# One-sixth-power oxygen law for GeO₂ growth by doubly charged vacancies

## Problem

A planar GeO₂ film grows on germanium at 873 K. A gas buffer holds the oxygen pressure at $p_{\mathrm{O_2}}=q\,p_{\mathrm{eq}}$ with $q=$ 64, where $p_{\mathrm{eq}}$ is the oxygen pressure at which Ge and GeO₂ coexist in equilibrium at this temperature. Oxygen moves through the film by way of doubly positive oxygen vacancies, whose charge is balanced by fast electrons. Show that the thickness $x$ obeys

$$x^2=3\,\Omega D_V C_i\left[1-\left(\frac{p_{\mathrm{eq}}}{p_{\mathrm{O_2}}}\right)^{1/6}\right]t ,$$

and evaluate it for a model film.

## Conventions and premises

$\Omega$ is the oxide volume per GeO₂ formula unit, so the oxide has $2/\Omega$ oxygen sites per volume. $C$ is the number of vacancies per volume, $n$ that of electrons. $D_V$ and $D_n$ are their diffusivities. The coordinate $z$ runs from the gas surface ($z=0$) to the Ge/GeO₂ interface ($z=x$). It is fixed to the oxide lattice. Subscripts $s$ and $i$ denote values at the surface and at the interface. Primes denote $\partial/\partial z$, $e$ is the elementary charge and $V_T=k_BT/e$.

1. The temperature and $p_{\mathrm{O_2}}$ are constant, $p_{\mathrm{O_2}}>p_{\mathrm{eq}}$, and $x=0$ at $t=0$. No oxide is lost from the film.
2. The vacancies $V_O^{2+}$ carry all the oxygen transport. Germanium does not move within the oxide. Vacancies and electrons are the charged species that enter the charge balance.
3. Both species are dilute and non-degenerate. They obey the Nernst–Planck equation with the Einstein relation, and $D_V$ and $D_n$ are constant.
4. The film is locally neutral, $n=2C$, up to both boundaries, and no external circuit is connected to it.
5. Electrons are fast: the limit $D_n/D_V\to\infty$ is taken.
6. The reactions at both boundaries are in local equilibrium. Germanium has unit activity and oxygen is an ideal gas.
7. The vacancies occupy a small fraction of the oxygen sites: the result is taken to leading order in $\Omega C_i$.

## Step 1. Vacancy concentrations at the two boundaries

**Interface.** A germanium atom that joins the oxide creates one germanium site, which it fills, and two oxygen sites, which are at first vacant:

$$\mathrm{Ge}\;\rightleftharpoons\;\mathrm{Ge_{Ge}}+2V_O^{2+}+4e^- .$$

With unit activity of germanium and nearly full occupation of the lattice sites, the law of mass action reads

$$C_i^2n_i^4=K_i .$$

Taking the square root gives $C_in_i^2=\sqrt{K_i}$. Neutrality, $n_i=2C_i$, turns this into

$$4C_i^3=\sqrt{K_i}.$$

Hence $C_i$ is set by the temperature and does not depend on the pressure of the gas.

**Surface.** Oxygen is exchanged with the gas by

$$\mathrm{O_O}\;\rightleftharpoons\;\tfrac12\mathrm{O_2}+V_O^{2+}+2e^- .$$

With pressures measured in units of the standard pressure,

$$C_sn_s^2\,p_{\mathrm{O_2}}^{1/2}=K_s ,\qquad\text{so}\qquad 4C_s^3\,p_{\mathrm{O_2}}^{1/2}=K_s .$$

**Link between the two constants.** Subtracting twice the surface reaction from the interface reaction removes the vacancies and electrons:

$$\mathrm{Ge}+\mathrm{O_2}\;\rightleftharpoons\;\mathrm{Ge_{Ge}}+2\,\mathrm{O_O}.$$

This is the formation of GeO₂ from its elements. At $p_{\mathrm{O_2}}=p_{\mathrm{eq}}$ both equilibria hold with the same value of $Cn^2$, which requires

$$\sqrt{K_i}=\frac{K_s}{p_{\mathrm{eq}}^{1/2}} .$$

The interface condition therefore becomes $4C_i^3p_{\mathrm{eq}}^{1/2}=K_s$. Dividing the surface condition by it gives

$$\left(\frac{C_s}{C_i}\right)^3\left(\frac{p_{\mathrm{O_2}}}{p_{\mathrm{eq}}}\right)^{1/2}=1,
\qquad
\boxed{\frac{C_s}{C_i}=\left(\frac{p_{\mathrm{eq}}}{p_{\mathrm{O_2}}}\right)^{1/6}} .$$

The exponent is the product of two factors: $1/2$ from the half molecule of O₂ per vacancy, and $1/3$ from the one vacancy and two electrons whose concentrations rise and fall together.

## Step 2. Ambipolar flux

Let $J_V$ and $J_n$ be the particle fluxes along $+z$, and $E$ the electric field along $+z$. A vacancy has charge $+2e$ and an electron $-e$, so

$$J_V=-D_VC'+2D_V\frac{CE}{V_T},\qquad
J_n=-D_nn'-D_n\frac{nE}{V_T}.$$

Charge conservation and local neutrality make the total electric current uniform across the film. Without an external circuit this current is zero, and therefore $2J_V=J_n$. Inserting $n=2C$ gives

$$-2D_VC'+4D_V\frac{CE}{V_T}=-2D_nC'-2D_n\frac{CE}{V_T}.$$

Collecting the field terms on the left yields

$$(2D_n+4D_V)\frac{CE}{V_T}=-2(D_n-D_V)C',
\qquad
\frac{CE}{V_T}=-\frac{D_n-D_V}{D_n+2D_V}\,C' .$$

This field goes back into the vacancy flux:

$$J_V=-D_VC'\left[1+\frac{2(D_n-D_V)}{D_n+2D_V}\right]
=-\frac{3D_VD_n}{D_n+2D_V}\,C' .$$

In the limit $D_n/D_V\to\infty$,

$$\boxed{J_V=-\tilde D\,C',\qquad \tilde D=3D_V},\qquad \frac{CE}{V_T}=-C'.$$

Of the three parts of $\tilde D/D_V$, one comes from the vacancies' own concentration gradient. The other two come from the field that couples them to the electrons.

Since $C_i>C_s$, the gradient $C'$ is positive in the steady profile and $J_V$ is negative: vacancies travel from the interface to the gas surface. Their outward flux is $J=-J_V=3D_VC'$. Oxygen atoms move by the same number in the opposite direction.

## Step 3. From flux to growth rate

New oxide forms at the interface, so the lattice already present stays at rest in the coordinate $z$. While the thickness rises by $dx$, the new layer gains $2\,dx/\Omega$ oxygen sites per area, all created vacant. Of these, $C_i\,dx$ remain vacant in the layer. The others are filled by oxygen, which means that their vacancies leave with the outward flux at $z=x$:

$$J\,dt=\left(\frac{2}{\Omega}-C_i\right)dx .$$

To leading order in $\Omega C_i$ this becomes

$$\frac{dx}{dt}=\frac{\Omega J}{2}.$$

The factor $1/2$ expresses that two vacancies must leave for each formula unit of GeO₂.

## Step 4. Parabolic law

Vacancy conservation within the film reads $\partial C/\partial t=\tilde D\,C''$. In the quasi-steady state the left side is set to zero, a step that Step 5 justifies. Then $C''=0$ and the profile is linear:

$$C(z)=C_s+(C_i-C_s)\frac{z}{x},\qquad
J=3D_V\frac{C_i-C_s}{x}.$$

The growth rate follows as

$$\frac{dx}{dt}=\frac{3\,\Omega D_V(C_i-C_s)}{2x}.$$

Separating the variables and integrating from $x=0$ at $t=0$,

$$\int_0^x 2x_1\,dx_1=3\,\Omega D_V(C_i-C_s)\int_0^t dt_1,
\qquad
x^2=3\,\Omega D_V(C_i-C_s)\,t .$$

With $C_s$ from Step 1,

$$\boxed{x^2=3\,\Omega D_VC_i\left[1-\left(\frac{p_{\mathrm{eq}}}{p_{\mathrm{O_2}}}\right)^{1/6}\right]t } .$$

The factor 2 from the integration cancels the $1/2$ from the two oxygen atoms per formula unit, and the ambipolar factor 3 remains. This cancellation rests on the definition of $\Omega$. With the volume per oxygen atom, $\Omega_O=\Omega/2$, the same law has the prefactor $6\,\Omega_OD_VC_i$.

## Step 5. Justification of the quasi-steady state

The moving-boundary problem can be solved with $\partial C/\partial t$ and the term $C_i\,dx$ both retained. Try a thickness $x=2\lambda\sqrt{\tilde Dt}$ with constant $\lambda$, and the profile

$$C(z,t)=C_s+(C_i-C_s)\,\frac{\operatorname{erf}\!\big(z/2\sqrt{\tilde Dt}\big)}{\operatorname{erf}\lambda}.$$

It satisfies the diffusion equation, because $\operatorname{erf}(z/2\sqrt{\tilde Dt})$ does. It equals $C_s$ at $z=0$ and $C_i$ at $z=x$. There remains the interface balance of Step 3,

$$\tilde D\,C'(x,t)=\left(\frac{2}{\Omega}-C_i\right)\frac{dx}{dt}.$$

The two derivatives needed are

$$C'(x,t)=\frac{C_i-C_s}{\operatorname{erf}\lambda}\,\frac{e^{-\lambda^2}}{\sqrt{\pi\tilde Dt}},\qquad
\frac{dx}{dt}=\lambda\sqrt{\frac{\tilde D}{t}} .$$

Inserting them cancels the time and leaves an equation for $\lambda$:

$$\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=S,\qquad
S=\frac{\Omega(C_i-C_s)}{2-\Omega C_i}.$$

For $\lambda>0$ the left side is a product of positive increasing functions. It rises from zero without bound, so there is one positive root for each $S>0$.

Now let $\Omega C_i\to0$ at fixed $C_s/C_i$. Then $S\to0$ and $\lambda\to0$. Since $\operatorname{erf}\lambda\to2\lambda/\sqrt\pi$, the left side tends to $2\lambda^2$, while $S$ tends to $\Omega(C_i-C_s)/2$. To leading order,

$$\lambda^2=\frac{\Omega(C_i-C_s)}{4},\qquad
x^2=4\lambda^2\tilde Dt=\Omega\tilde D(C_i-C_s)t=3\,\Omega D_V(C_i-C_s)t .$$

This is the result of Step 4. The quasi-steady state is thus the leading order in $\Omega C_i$, as premise 7 requires.

## Step 6. Numerical illustration

The buffer ratio $q=$ 64 gives

$$\frac{C_s}{C_i}=q^{-1/6},$$

which is 0.500. The bracket in the growth law is then 0.500. The remaining parameters are assumed values of a model film:

| Quantity | Value | Status |
|---|---|---|
| Temperature | 873 K | given |
| $p_{\mathrm{O_2}}/p_{\mathrm{eq}}$ | 64 | given |
| Time $t$ | 3600 s | given |
| Volume per formula unit $\Omega$ | 0.05 nm³ | assumed |
| Vacancy diffusivity $D_V$ | 10⁻¹¹ cm²/s | assumed |
| Interface concentration $C_i$ | 10¹⁹ cm⁻³ | assumed |

**Concentrations.** The surface concentration is $C_s=$ 5.00 × 10¹⁸ cm⁻³.

**Growth constant.** The coefficient of $t$ is

$$B=3\,\Omega D_VC_i\left(1-q^{-1/6}\right),$$

with the value 0.750 nm²/s.

The growth constant climbs from zero at $p_{\mathrm{O_2}}=p_{\mathrm{eq}}$ and approaches its upper limit $3\,\Omega D_VC_i=$ 1.50 nm²/s so slowly that a gap remains even at the highest pressure shown. The curve gives $B$ against $p_{\mathrm{O_2}}/p_{\mathrm{eq}}$ on a logarithmic axis, with the temperature, $\Omega$, $D_V$ and $C_i$ held at the values in the table. At the marked buffer ratio $q=$ 64, $B$ has reached a fraction 0.500 of the limit.

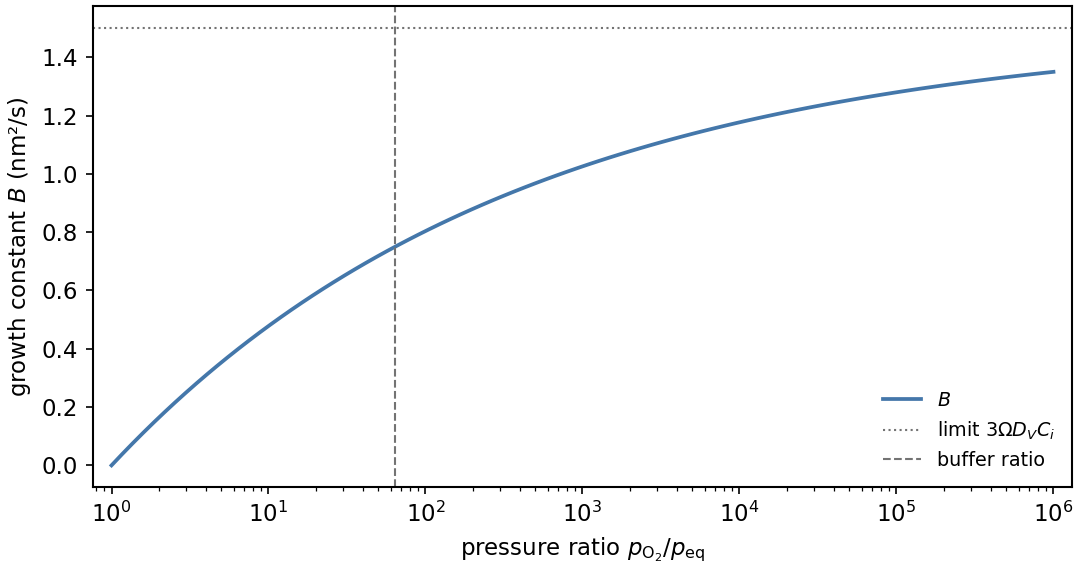

**Thickness.** From $x=\sqrt{Bt}$ the model film reaches

**$x=$ 52.0 nm.**

**Check of premise 7.** Here $\Omega C_i=$ 5.00 × 10⁻⁴. Solving the equation of Step 5 for $\lambda$ with the same parameters gives a thickness that differs from $\sqrt{Bt}$ by a relative amount of 1.0 × 10⁻⁴.

**Potential across the film.** The field of Step 2 obeys $E=-V_TC'/C$. Since $E=-\phi'$, integration from the surface to the interface gives

$$\phi_i-\phi_s=V_T\ln\frac{C_i}{C_s}=\frac{V_T}{6}\ln\frac{p_{\mathrm{O_2}}}{p_{\mathrm{eq}}} .$$

At 873 K this is 52.1 mV. The interface is the positive side, so the field drives the positive vacancies towards the gas, in agreement with the enhancement of $D_V$ to $3D_V$.